\section*{Static latch-up current density of a striped IGBT}

\subsection*{Cell and conventions}

I consider an $n$-channel insulated-gate bipolar transistor (IGBT) made of identical parallel stripes. From anode to cathode the layers are a $p^+$ anode, an $n$ drift region, a $p$ body and an $n^+$ source. The first three form a $pnp$ transistor, whose base current is the electron current delivered to the drift region. The last three form an $npn$ transistor, whose emitter is the source and whose base is the body. The cathode metal touches both source and body, so the bias of the source--body junction is the voltage that the current develops inside the body. I want the anode current density $J_L$ at which this bias makes the gate lose control of the current.

Nothing varies along the stripes, and the pattern has mirror planes a distance $p$ apart, where $p$ is the half-pitch. No current crosses a mirror plane, so I work with one half cell. I take $J$ to be the anode current per unit chip area and write $I$, with a subscript, for a current per unit stripe length. The half cell thus carries $Jp$. These currents count as positive when they flow from anode to cathode.

The source covers $0\le x\le L_E$, with $L_E<p$. The channel adjoins the end $x=0$, and the cathode contact shorts source and body at the end $x=L_E$. Beneath the source lies a neutral layer of body of thickness $t$, which I call the sheet. The depth $y$ runs from $y=0$ at its source side to $y=t$ at its drift side.

With $q$ the elementary charge, $T$ the temperature and $V_T=k_BT/q$, I write the electron and hole densities as
\begin{equation}
n_e=n_i\,e^{(\psi-\phi_e)/V_T},\qquad n_h=n_i\,e^{(\phi_h-\psi)/V_T}.
\label{eq:dens}
\end{equation}
Here $n_i$ is the intrinsic density, $\psi$ the electrostatic potential, and $\phi_e$, $\phi_h$ are the quasi-Fermi potentials, measured from the cathode.

\subsection*{Premises}

\begin{description}
\item[P1.] The state is steady and the temperature uniform. The carriers are nondegenerate and move by drift and diffusion, with constant mobilities $\mu_n$, $\mu_p$ in the body and the Einstein relation $D_n=\mu_nV_T$.
\item[P2.] The source and the contact have no resistance. Thus $\phi_e=0$ in the source and $\phi_h=0$ at $x=L_E$. The value $\phi_e=0$ carries across the source--body depletion layer to $y=0$.
\item[P3.] The sheet has a fixed thickness and a uniform density $N_A$ of ionised acceptors. It is in low injection, so that I set $n_h=N_A$. Its hole quasi-Fermi potential is independent of depth, $\phi_h=V(x)$.
\item[P4.] No carriers are generated or recombine in the sheet or its junctions, and no holes enter the source. No electrons cross the end faces of the sheet at $x=0$ and $x=L_E$.
\item[P5.] The body--drift junction is reverse biased and removes the electrons that reach it, so that $n_e=0$ at $y=t$.
\item[P6.] The body collects a hole current $\alpha Jp$. The $pnp$ gain $\alpha$ is a constant with $0<\alpha<1$.
\item[P7.] All of this hole current enters the sheet at the channel end $x=0$.
\item[P8.] The gate acts by setting the electron current $I_{\rm ch}$ of the channel, which I treat as the control variable. The gate insulator carries no current.
\end{description}

I define static latch-up as the end of the family of steady states that is reached by raising $I_{\rm ch}$ from zero. The turn-on voltage $V_{\rm on}$ is the largest forward bias along the source--body junction in that last state. I keep P7 until the main result is established and then relax it.

\subsection*{The voltage along the body}

The hole current density along the sheet is $-q\mu_pn_h\,d\phi_h/dx$. By P3 it is independent of depth, and multiplying by $t$ gives the lateral hole current
\begin{equation}
I_h(x)=-\frac{1}{R_s}\frac{dV}{dx},\qquad R_s=\frac{1}{q\mu_pN_At}.
\label{eq:ohm}
\end{equation}
This defines $R_s$ as the sheet resistance of the part of the body that lies beneath the source.

By P4 the sheet loses no holes on the way to the contact, and by P7 it gains none after $x=0$. Hence $I_h=\alpha Jp$ at every $x$. I integrate Eq.~\eqref{eq:ohm} from $x$ to the contact, where $V=0$ by P2:
\begin{equation}
V(x)=R_s\int_x^{L_E}I_h\,dx'=\alpha JpR_s\,(L_E-x).
\label{eq:V}
\end{equation}
Since the source is at zero potential, $V(x)$ is the local forward bias of the source--body junction. It is largest at the channel end, where it equals
\begin{equation}
V_0=\alpha JpR_sL_E .
\label{eq:V0}
\end{equation}
It is convenient to measure this bias in units of $V_T$, which also provides a scale for the current density:
\begin{equation}
u=\frac{V_0}{V_T}=\frac{J}{J_T},\qquad J_T=\frac{V_T}{\alpha R_sL_Ep}.
\label{eq:u}
\end{equation}
Equation~\eqref{eq:V0} converts a critical bias into a critical current. To find the critical bias I need the electron current that $V(x)$ draws from the source.

\subsection*{Electron injection from the source}

With $n_h=N_A$, the second of Eqs.~\eqref{eq:dens} gives $\psi=V-V_T\ln(N_A/n_i)$. The electric field in the sheet is therefore $-\nabla V$. The product of the two densities gives
\begin{equation}
n_e=\frac{n_i^2}{N_A}\,e^{V(x)/V_T}\,g(x,y),\qquad g=e^{-\phi_e/V_T}.
\label{eq:ne}
\end{equation}
The electron current density is the sum of a drift and a diffusion term. When I insert Eq.~\eqref{eq:ne}, the gradient of the factor $e^{V/V_T}$ contributes $qD_nn_e\nabla V/V_T$, which cancels the drift term by the Einstein relation:
\begin{equation}
\mathbf j_e=-q\mu_nn_e\nabla V+qD_n\nabla n_e
=\frac{qD_nn_i^2}{N_A}\,e^{V/V_T}\,\nabla g .
\label{eq:je}
\end{equation}
By P1 and P4 this current has no divergence, so
\begin{equation}
\nabla\cdot\left(e^{V(x)/V_T}\nabla g\right)=0 .
\label{eq:g}
\end{equation}
The boundary conditions are $g=1$ at $y=0$ by P2, $g=0$ at $y=t$ by P5, and $\partial g/\partial x=0$ on the end faces by P4.

The function $g=1-y/t$ meets all these conditions. It also solves Eq.~\eqref{eq:g}, because its gradient is constant and points along $y$, while $V$ does not depend on $y$. To see that there is no other solution, I take the difference $\delta$ of two solutions, multiply its equation by $\delta$ and integrate by parts over the sheet. The boundary terms vanish and leave $\int e^{V/V_T}|\nabla\delta|^2\,dx\,dy=0$. Thus $\delta$ is constant, and it is zero because it vanishes at $y=0$.

The electrons therefore cross the sheet vertically, whatever the shape of $V(x)$. Their conventional current points towards the source, which is the positive sense, and has the magnitude
\begin{equation}
j_e(x)=j_s\,e^{V(x)/V_T},\qquad j_s=\frac{q\mu_nV_Tn_i^2}{N_At}.
\label{eq:js}
\end{equation}
I add up this current along the source. With $s=1-x/L_E$, Eqs.~\eqref{eq:V} and \eqref{eq:u} give $V/V_T=us$, so the injected electron current is
\begin{equation}
I_n=\int_0^{L_E}j_e\,dx=j_sL_E\,F(u),\qquad
F(u)=\int_0^1e^{us}\,ds=\frac{e^u-1}{u}.
\label{eq:In}
\end{equation}
I shall need the first two derivatives of $F$, which follow by differentiating under the integral sign:
\begin{equation}
F'(u)=\int_0^1s\,e^{us}\,ds=\frac{(u-1)e^u+1}{u^2},
\label{eq:F1}
\end{equation}
\begin{equation}
F''(u)=\int_0^1s^2e^{us}\,ds=\frac{(u^2-2u+2)e^u-2}{u^3}.
\label{eq:F2}
\end{equation}
Both integrands are positive. Consequently $F'$ rises monotonically from $F'(0)=1/2$, and its closed form shows that it grows without bound.

\subsection*{Current balance}

Three currents reach the cathode: the collected holes, the channel electrons and the electrons injected across the sheet. Conservation of charge in the steady state requires
\begin{equation}
Jp=\alpha Jp+I_{\rm ch}+I_n .
\label{eq:balance}
\end{equation}
This equation contains the feedback. An increase of $J$ raises the hole current, which raises $V(x)$ and with it $I_n$. The extra electrons serve as base current of the $pnp$ transistor in the same way as those of the channel, and they raise $J$ further.

Since $I_n$ is a known function of $J$, I solve Eq.~\eqref{eq:balance} for the channel current that a given anode current requires. With $J=J_Tu$ and Eq.~\eqref{eq:In},
\begin{equation}
I_{\rm ch}=(1-\alpha)pJ_Tu-j_sL_EF(u)=j_sL_E\left[\Lambda u-F(u)\right],
\label{eq:Ich}
\end{equation}
where
\begin{equation}
\Lambda=\frac{(1-\alpha)pJ_T}{j_sL_E}=\frac{(1-\alpha)V_T}{\alpha R_sj_sL_E^2}.
\label{eq:Lam}
\end{equation}
Equations~\eqref{eq:ohm} and \eqref{eq:js} give $R_sj_s=\mu_nV_Tn_i^2/(\mu_pN_A^2t^2)$. Substituting this, and then $N_At=1/(q\mu_pR_s)$, I obtain two further forms:
\begin{equation}
\Lambda=\frac{1-\alpha}{\alpha}\,\frac{\mu_p}{\mu_n}\left(\frac{N_At}{n_iL_E}\right)^2
=\frac{1-\alpha}{\alpha}\,\frac{1}{\mu_n\mu_p\,(qn_iR_sL_E)^2}.
\label{eq:Lam2}
\end{equation}
The half-pitch has dropped out of $\Lambda$. As a last premise I require
\begin{equation}
\Lambda>F'(2)=\frac{e^2+1}{4},
\label{eq:cond}
\end{equation}
which will guarantee a range of positive channel currents with steady states.

\subsection*{The onset of latch-up}

The bracket in Eq.~\eqref{eq:Ich} has the second derivative $-F''<0$, so it is strictly concave. Its slope $\Lambda-F'(u)$ is positive at $u=0$ and negative at large $u$. It therefore has a single maximum, at the root $u_L$ of $F'(u)=\Lambda$:
\begin{equation}
\frac{(u_L-1)e^{u_L}+1}{u_L^2}=\Lambda .
\label{eq:fold}
\end{equation}
Because $F'$ increases, condition~\eqref{eq:cond} implies $u_L>2$. Replacing $\Lambda$ by $F'(u_L)$ in Eq.~\eqref{eq:Ich} gives the height of the maximum,
\begin{equation}
I_{\rm ch}^{\max}=j_sL_E\,\frac{(u_L-2)e^{u_L}+2}{u_L}>0 .
\label{eq:Imax}
\end{equation}

At $u=0$ the bracket equals $-1$, so it has one zero between $0$ and $u_L$. That zero is the off state, in which the channel carries nothing and the current is the amplified leakage of the $npn$ transistor. As $I_{\rm ch}$ rises from zero, $u$ rises continuously from this zero to $u_L$. For $I_{\rm ch}>I_{\rm ch}^{\max}$, Eq.~\eqref{eq:Ich} has no solution. The family of gate-controlled states thus ends at $u_L$, and this is latch-up as I defined it. By Eq.~\eqref{eq:u} the current density there is
\begin{equation}
\boxed{\,J_L=\frac{V_{\rm on}}{\alpha R_sL_Ep},\qquad V_{\rm on}=u_LV_T\,}
\label{eq:JL}
\end{equation}
with $u_L$ fixed by Eq.~\eqref{eq:fold}. The result holds under P1 to P8 and condition~\eqref{eq:cond}.

I can express the same threshold through the gains of the two transistors. I define the differential gain of the shorted $npn$ transistor as the increase of injected current per increase of total current. Equations~\eqref{eq:u}, \eqref{eq:In} and \eqref{eq:Lam} give
\begin{equation}
\alpha_n=\frac1p\frac{dI_n}{dJ}=\frac{j_sL_E}{pJ_T}F'(u)=(1-\alpha)\frac{F'(u)}{\Lambda}.
\label{eq:an}
\end{equation}
Differentiating the balance~\eqref{eq:balance} then yields the gain from channel current to anode current,
\begin{equation}
G=p\,\frac{dJ}{dI_{\rm ch}}=\frac{1}{1-\alpha-\alpha_n}.
\label{eq:G}
\end{equation}
At $u=u_L$ I have $F'=\Lambda$, hence $\alpha+\alpha_n=1$, and $G$ diverges. Latch-up therefore sets in where the two differential gains add up to one.

This is a condition on the slope of $I_n$, and the size of $I_n$ at that point follows from it. The total electron current is $(1-\alpha)Jp=j_sL_E\Lambda u$, so the share injected by the source at onset is
\begin{equation}
f_n=\frac{F(u_L)}{u_LF'(u_L)}=\frac{e^{u_L}-1}{(u_L-1)e^{u_L}+1}.
\label{eq:share}
\end{equation}
For large $u_L$ this approaches $1/(u_L-1)$, and the channel then still supplies most of the electrons when the gate loses control.

\subsection*{What sets the turn-on voltage}

Taking the logarithm of Eq.~\eqref{eq:fold} gives
\begin{equation}
u_L=\ln\Lambda+\ln\frac{u_L^2}{u_L-1+e^{-u_L}}.
\label{eq:iter}
\end{equation}
For nondegenerate carriers $n_i^2=N_cN_v\,e^{-E_g/k_BT}$, where $E_g$ is the band gap and $N_c$, $N_v$ are the effective densities of states. Inserting this through Eq.~\eqref{eq:Lam2} and multiplying by $V_T$, I find
\begin{equation}
V_{\rm on}=\frac{E_g}{q}-V_T\ln\left[\frac{\alpha}{1-\alpha}\,\frac{\mu_n}{\mu_p}\,
\frac{N_cN_vL_E^2}{N_A^2t^2}\,\frac{u_L-1+e^{-u_L}}{u_L^2}\right].
\label{eq:Von}
\end{equation}
The turn-on voltage thus depends on the cell and on $\alpha$ as well as on the junction.

To bound this dependence I introduce $\kappa(u)=F''(u)/F'(u)$. By Eqs.~\eqref{eq:F1} and \eqref{eq:F2}, $\kappa$ is the mean of $s$ on the interval from $0$ to $1$ under the weight $s\,e^{us}$, so $\kappa<1$. Its derivative $F'''/F'-(F''/F')^2$ is the variance of $s$ under the same weight and is positive. Since $\kappa(0)=2/3$, I have $2/3<\kappa<1$ for $u>0$. Differentiating $\ln F'(u_L)=\ln\Lambda$ gives
\begin{equation}
\frac{du_L}{d\ln\Lambda}=\frac{1}{\kappa(u_L)},\qquad 1<\frac{1}{\kappa(u_L)}<\frac32 .
\label{eq:kappa}
\end{equation}
At fixed temperature a tenfold increase of $\Lambda$ therefore raises $V_{\rm on}$ by between $V_T\ln10$ and $\tfrac32V_T\ln10$.

The same bound gives me a way to solve for $u_L$. The right side of Eq.~\eqref{eq:iter}, read as a function of $u$, is $\ln\Lambda+u-\ln F'(u)$. It starts from the positive value $\ln2\Lambda$ at $u=0$ and has the slope $1-\kappa$, which lies between $0$ and $1/3$. It is thus a contraction of the half-line $u\ge0$, and by the contraction mapping theorem its iteration converges to $u_L$ from any positive start.

I can now include the shift of $V_{\rm on}$ in the scaling of $J_L$. Let $\eta=d\ln u_L/d\ln\Lambda=1/[\kappa(u_L)u_L]$. I vary one of $p$, $L_E$, $R_s$ and $\alpha$ at a time, at fixed temperature, mobilities and $n_i$, so that $R_s$ changes through $N_At$. The last form in Eq.~\eqref{eq:Lam2} shows that $\Lambda\propto(R_sL_E)^{-2}$ and that $\partial\ln\Lambda/\partial\ln\alpha=-1/(1-\alpha)$. The logarithmic derivatives of Eq.~\eqref{eq:JL} are then
\begin{equation}
\begin{gathered}
\frac{\partial\ln J_L}{\partial\ln p}=-1,\qquad
\frac{\partial\ln J_L}{\partial\ln\alpha}=-1-\frac{\eta}{1-\alpha},\\
\frac{\partial\ln J_L}{\partial\ln L_E}=\frac{\partial\ln J_L}{\partial\ln R_s}=-1-2\eta .
\end{gathered}
\label{eq:exps}
\end{equation}
Treating $V_{\rm on}$ as a constant amounts to dropping the terms in $\eta$, and Eq.~\eqref{eq:kappa} bounds $\eta$ by $3/(2u_L)$.

\subsection*{Consistency with low injection}

Premise P3 requires $n_e\ll N_A$ up to the onset. By Eq.~\eqref{eq:ne} the electron density is largest at $x=y=0$, and it grows with $u$. I evaluate it at $u_L$, eliminate $e^{u_L}$ with Eq.~\eqref{eq:fold} and use Eq.~\eqref{eq:Lam2}:
\begin{equation}
r=\frac{n_e^{\max}}{N_A}=\frac{n_i^2}{N_A^2}\,e^{u_L}
=\frac{1-\alpha}{\alpha}\,\frac{\mu_p}{\mu_n}\left(\frac{t}{L_E}\right)^2
\frac{u_L^2}{u_L-1+e^{-u_L}}.
\label{eq:r}
\end{equation}
The explicit factors of $n_i$ and $N_A$ have cancelled. For given gain, mobility ratio and $u_L$, the requirement $r\ll1$ is therefore a requirement that the sheet be thin compared with the length of the source.

\subsection*{Holes that enter elsewhere}

I now drop P7 and keep the other premises. Let $\xi=x/L_E$, and let $c(\xi)$ be the fraction of the collected hole current that flows along the sheet at $\xi$. I take $c$ independent of $J$, with $0\le c\le1$ and a nonzero integral. This covers holes that enter the sheet from below and holes that reach the contact without passing under the source. Integrating Eq.~\eqref{eq:ohm} with $I_h=\alpha Jp\,c$, and keeping $u=J/J_T$, gives
\begin{equation}
\frac{V}{V_T}=u\,w(\xi),\qquad w(\xi)=\int_\xi^1c(\xi')\,d\xi',\qquad 0\le w\le1-\xi .
\label{eq:w}
\end{equation}
Equation~\eqref{eq:js} was derived for any $V(x)$, so the function $F(u)$ in Eq.~\eqref{eq:Ich} is replaced by $\int_0^1e^{uw}d\xi$. This is again convex in $u$, and the channel current has its maximum at the root $u_*$ of
\begin{equation}
\int_0^1w\,e^{u_*w}\,d\xi=\Lambda .
\label{eq:foldw}
\end{equation}
For positive $u$ the integrand increases with $w$. Since $w\le1-\xi$, the left side cannot exceed $F'(u_*)$, so $F'(u_*)\ge\Lambda=F'(u_L)$ and $u_*\ge u_L$. Equation~\eqref{eq:JL} is thus a lower bound on the latch-up current density for all these distributions, and entry at the channel end attains it.

The peak bias at onset is now $V_{\rm on}^*=w(0)\,u_*V_T$, and the threshold $J_L^*=J_Tu_*$ takes the form
\begin{equation}
J_L^*=\frac{V_{\rm on}^*}{w(0)\,\alpha R_sL_Ep}.
\label{eq:JLw}
\end{equation}
If all the holes enter uniformly along the length of the source, then $c=\xi$, $w=(1-\xi^2)/2$ and $w(0)=1/2$. With $v=u_*/2$, Eqs.~\eqref{eq:foldw} and \eqref{eq:JLw} become
\begin{equation}
\int_0^1(1-\xi^2)\,e^{v(1-\xi^2)}\,d\xi=2\Lambda,\qquad
V_{\rm on}^*=vV_T,\qquad J_L^*=\frac{2V_{\rm on}^*}{\alpha R_sL_Ep}.
\label{eq:uniform}
\end{equation}

\subsection*{Numerical illustration: a silicon IGBT at $425$ K}

I take a model silicon IGBT at $T=425$ K, where $V_T=36.6$ mV. For the band gap I use the compiled value $E_g=1.12$ eV at $300$ K (listed by Wing, 2021), and I assume that it applies unchanged at the operating temperature. The remaining parameters are assumed, so the results belong to the model.

For the cell I assume $p=10\ \mu\mathrm m$, $L_E=5\ \mu\mathrm m$, $t=0.3\ \mu\mathrm m$, $N_A=10^{18}\ \mathrm{cm^{-3}}$ and $\alpha=0.4$. At the operating temperature I assume the body mobilities $\mu_n=250\ \mathrm{cm^2/(V\,s)}$ and $\mu_p=100\ \mathrm{cm^2/(V\,s)}$, and the densities of states $N_c=5 \times 10^{19}\ \mathrm{cm^{-3}}$ and $N_v=3 \times 10^{19}\ \mathrm{cm^{-3}}$.

These inputs give $n_i=8.86 \times 10^{12}\ \mathrm{cm^{-3}}$. From Eqs.~\eqref{eq:ohm}, \eqref{eq:js} and \eqref{eq:u} I get $R_s=2080\ \Omega$ per square, $j_s=3.84 \times 10^{-6}\ \mathrm{A/cm^2}$ and $J_T=88.0\ \mathrm{A/cm^2}$. Equation~\eqref{eq:Lam} then gives $\Lambda=2.75 \times 10^{7}$, which satisfies condition~\eqref{eq:cond}. The root of Eq.~\eqref{eq:fold} is $u_L=20.19$, and Eq.~\eqref{eq:JL} yields
\begin{equation}
V_{\rm on}=0.739\ \mathrm V,\qquad J_L=1780\ \mathrm{A/cm^2}.
\end{equation}
Equation~\eqref{eq:r} gives $r=0.046$, so the electron density in the sheet stays below one twentieth of the acceptor density up to the onset.

I follow the approach to latch-up with Eqs.~\eqref{eq:V0}, \eqref{eq:Ich}, \eqref{eq:an} and \eqref{eq:G}:
\begin{center}
\begin{tabular}{ccccc}
\hline
$J/J_L$ & $V_0$ (V) & $I_{\rm ch}/p$ ($\mathrm{A/cm^2}$) & $\alpha_n$ & $G$\\
\hline
$1/2$ & $0.370$ & $533$ & $4.70 \times 10^{-5}$ & $1.67$\\
$4/5$ & $0.591$ & $852$ & $0.0131$ & $1.70$\\
$9/10$ & $0.665$ & $951$ & $0.0880$ & $1.95$\\
$1$ & $0.739$ & $1010$ & $0.600$ & $\infty$\\
\hline
\end{tabular}
\end{center}
The gain $G$ remains below $2$ up to nine tenths of $J_L$ and diverges within the last tenth. At the onset the source injects $5.2$ percent of the electron current, by Eq.~\eqref{eq:share}. With $\eta=0.0520$, the exponents in Eq.~\eqref{eq:exps} are $-1.10$ for $L_E$ and $R_s$, and $-1.09$ for $\alpha$.

If the holes of the same cell enter uniformly along the source, Eq.~\eqref{eq:uniform} gives $V_{\rm on}^*=0.712$ V and $J_L^*=3420\ \mathrm{A/cm^2}$. This is $1.93$ times the lower bound $J_L=1780\ \mathrm{A/cm^2}$ that the model reaches when all the holes enter at the channel end.

The figure compares hole entry at the channel end with uniform entry through the channel current $I_{\rm ch}/p$ that a given $J$ requires, for the same cell at $T=425$ K and $\alpha=0.4$, with negative values drawn as zero. Both curves follow the line $(1-\alpha)J$ of a device without source injection until shortly before their maxima, which mark latch-up at $J_L$ and $J_L^*$. The falling branches beyond the maxima are not reached by raising $I_{\rm ch}$ from zero.

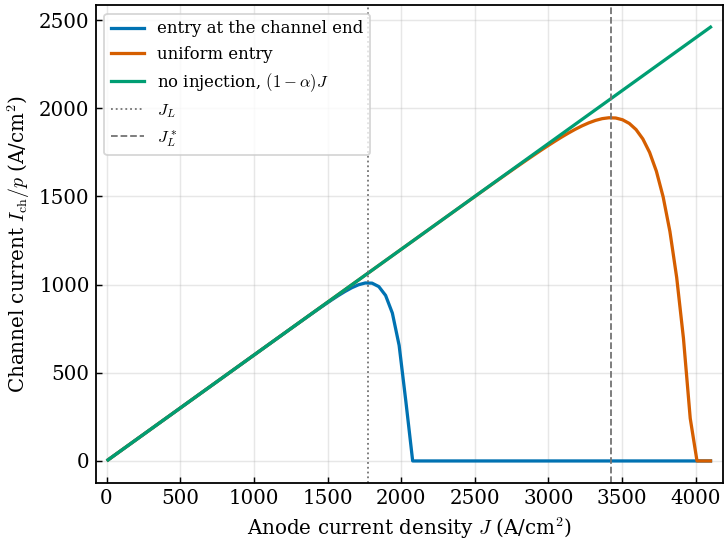

